## Appendix: Curvature of multilayers and graded plates under eigenstrain

### Premises and conventions

A flat plate of total thickness $H$ has in-plane isotropic, linear elastic layers, perfectly bonded. Its biaxial modulus $M(z)>0$ and its isotropic in-plane eigenstrain $e(z)$ depend on the thickness coordinate $z$ alone, which points upwards. The normal stress along $z$ is zero, no external load acts, and terms quadratic in the slopes are dropped. At the free edges the resultant force and moment per unit length vanish.

The total in-plane strain, equal in both directions, is $\varepsilon_0+\kappa z$. Positive $\kappa$ means that strain grows upwards. The reference plane then deflects by $w=-\kappa(x^2+y^2)/2$, so its edges lie below its centre. The stress is

$$\sigma(z)=M(z)\,[\varepsilon_0+\kappa z-e(z)].$$

Five moments describe the plate:

$$A=\int M\,dz,\quad B=\int Mz\,dz,\quad D=\int Mz^2\,dz,\quad N=\int Me\,dz,\quad P=\int Mez\,dz.$$

For layers $i$ between $z_{i-1}$ and $z_i$, with constant $M_i$ and $e_i$, they become sums:

$$A=\sum_i M_i(z_i-z_{i-1}),\quad B=\sum_i \frac{M_i}{2}(z_i^2-z_{i-1}^2),\quad D=\sum_i \frac{M_i}{3}(z_i^3-z_{i-1}^3),$$

$$N=\sum_i M_ie_i(z_i-z_{i-1}),\quad P=\sum_i \frac{M_ie_i}{2}(z_i^2-z_{i-1}^2).$$

### The package substrate

The model substrate has four unpatterned copper layers and three resin layers. It is free of stress at 453 K and is cooled to 293 K. The eigenstrain is thermal, $e_i=\alpha_i\Delta T$, with properties taken as constant over this range.

| Layer, from the bottom | Material | Thickness (µm) |
|---|---|---|
| 1 | copper | 20 |
| 2 | resin | 40 |
| 3 | copper | 15 |
| 4 | resin | 60 |
| 5 | copper | 15 |
| 6 | resin | 40 |
| 7 | copper | 10 |

The resin has an assumed biaxial modulus of 8 GPa and an assumed expansion coefficient of 40 ppm/K. For copper, the compiled room-temperature constants are $C_{11}=$ 168.3 GPa, $C_{12}=$ 121.2 GPa and $C_{44}=$ 75.7 GPa (Blaschke), and the expansion coefficient is 16.5 ppm/K at 293 K (Kaye and Laby Online, NPL). The copper is modelled as isotropic with Voigt-averaged moduli:

$$K=\frac{C_{11}+2C_{12}}{3},\qquad G=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad M_{\rm Cu}=\frac{18KG}{3K+4G}.$$

This gives $M_{\rm Cu}=$ 214 GPa. With $z=0$ at mid-thickness, the moments are:

| Moment | Value | Unit |
|---|---|---|
| $A$ | 1.40 × 10⁷ | N/m |
| $B$ | −145 | N |
| $D$ | 0.0666 | N m |
| $N$ | −4.11 × 10⁴ | N/m |
| $P$ | 0.361 | N |

### A wrong attempt

**This derivation is wrong.** Take the mid-thickness plane as the neutral plane. Stretching and bending then decouple, and the two balances read

$$A\varepsilon_0=N,\qquad D\kappa=P.$$

The curvature follows as $\kappa_{\rm wrong}=P/D$, which is 5.42 m⁻¹. **Wrong answer:** the substrate bends with its edges down.

### The symptom

Give every layer the same eigenstrain $e$. The plate can then adopt the strain $e$ everywhere without stress, so it must stay flat. Here $N=eA$ and $P=eB$, and the attempt predicts $\kappa_{\rm wrong}=eB/D$. With the thermal strain of copper in all seven layers, this is 5.73 m⁻¹ instead of zero.

A second test moves the origin by $s$, so that $z'=z-s$. The moments become

$$B'=B-sA,\quad D'=D-2sB+s^2A,\quad P'=P-sN,$$

while $A$ and $N$ keep their values. With the origin on the bottom face, $s=-H/2$, the ratio $P'/D'$ is −21.1 m⁻¹. The predicted bending has changed sign, although the plate is the same.

### The faulty line

The fault lies in the pair $A\varepsilon_0=N$, $D\kappa=P$. It sets $B=0$, which requires the origin to lie at the modulus-weighted neutral plane

$$z_n=\frac{B}{A}.$$

In this stack $z_n=$ −10.3 µm, measured from mid-thickness. The plane of equal thickness above and below is therefore not the neutral plane.

### The mended derivation

Integrating $\sigma$ and $z\sigma$ over the thickness and setting both resultants to zero gives

$$A\varepsilon_0+B\kappa=N,\qquad B\varepsilon_0+D\kappa=P.$$

The determinant is positive, because

$$AD-B^2=A\int M(z-z_n)^2\,dz>0.$$

The solution is therefore unique:

$$\boxed{\kappa=\frac{AP-BN}{AD-B^2}},\qquad \varepsilon_0=\frac{DN-BP}{AD-B^2}.$$

**Origin.** Under the shift by $s$, the numerator becomes $A(P-sN)-(B-sA)N=AP-BN$. In the denominator, the terms $-2sAB+s^2A^2$ from $AD'$ cancel against those from $B'^2$. The curvature is independent of the origin. Choosing $s=z_n$ makes $B'=0$, and there $\kappa=P'/D'$ is correct.

The origin shift $s$ runs from the bottom face to the top face of the model substrate in the plot, with the layers and the cooling from 453 K to 293 K held fixed. The ratio $P'/D'$ varies strongly and changes sign, while the mended curvature stays constant. The two curves meet at $s=z_n$.

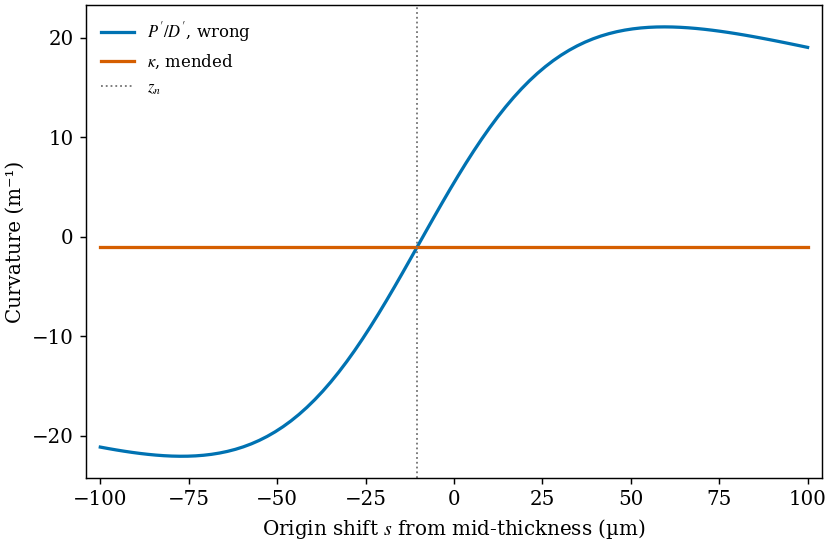

**Uniform eigenstrain.** With $N=eA$ and $P=eB$ the numerator vanishes, and the plate stays flat.

**Graded plate.** The integrals need no layer boundaries. For $M=M_0(1+z/h)$ and $e=e_1(z/h)^2$ on $0\le z\le h$, they give $\kappa h/e_1=$ 1.05, whereas $P/D$ would give $\kappa h/e_1=$ 0.771.

**Two materials.** Let $A_{\rm C}$ and $A_{\rm R}$ be the contributions of copper and resin to $A$, and let $z_{\rm C}$ and $z_{\rm R}$ be the centroid heights of all copper and of all resin. Inserting $B=A_{\rm C}z_{\rm C}+A_{\rm R}z_{\rm R}$ and the corresponding $N$ and $P$ gives

$$\kappa=\frac{A_{\rm C}A_{\rm R}\,(e_{\rm R}-e_{\rm C})(z_{\rm R}-z_{\rm C})}{AD-B^2}.$$

The sign can now be read off. On cooling, the resin contracts more, so $e_{\rm R}-e_{\rm C}<0$. Its centroid lies above that of the copper, so $z_{\rm R}-z_{\rm C}>0$. Hence $\kappa<0$, and the edges bend up.

### Size of the error

For the model substrate the mended formula gives $\kappa=$ −0.992 m⁻¹. The wrong value has the opposite sign and 5.46 times the magnitude.

The second balance, divided by $D$, shows where the difference comes from:

$$\kappa_{\rm wrong}-\kappa=\frac{P}{D}-\kappa=\frac{B}{D}\,\varepsilon_0.$$

The reference-plane strain $\varepsilon_0$, here −0.00295, has been turned into a spurious curvature of 6.41 m⁻¹.

Across a span $L=$ 15 mm through the centre, the height difference between centre and ends is $|\kappa|L^2/8$:

| Formula | Curvature (m⁻¹) | Height difference (µm) | Ends |
|---|---|---|---|
| $P/D$, wrong | 5.42 | 152 | down |
| $(AP-BN)/(AD-B^2)$ | −0.992 | 27.9 | up |

These values belong to the model with its assumed resin properties and isotropic copper. The boxed formula holds for any positive $M(z)$ and any $e(z)$ with finite moments under the premises stated at the start.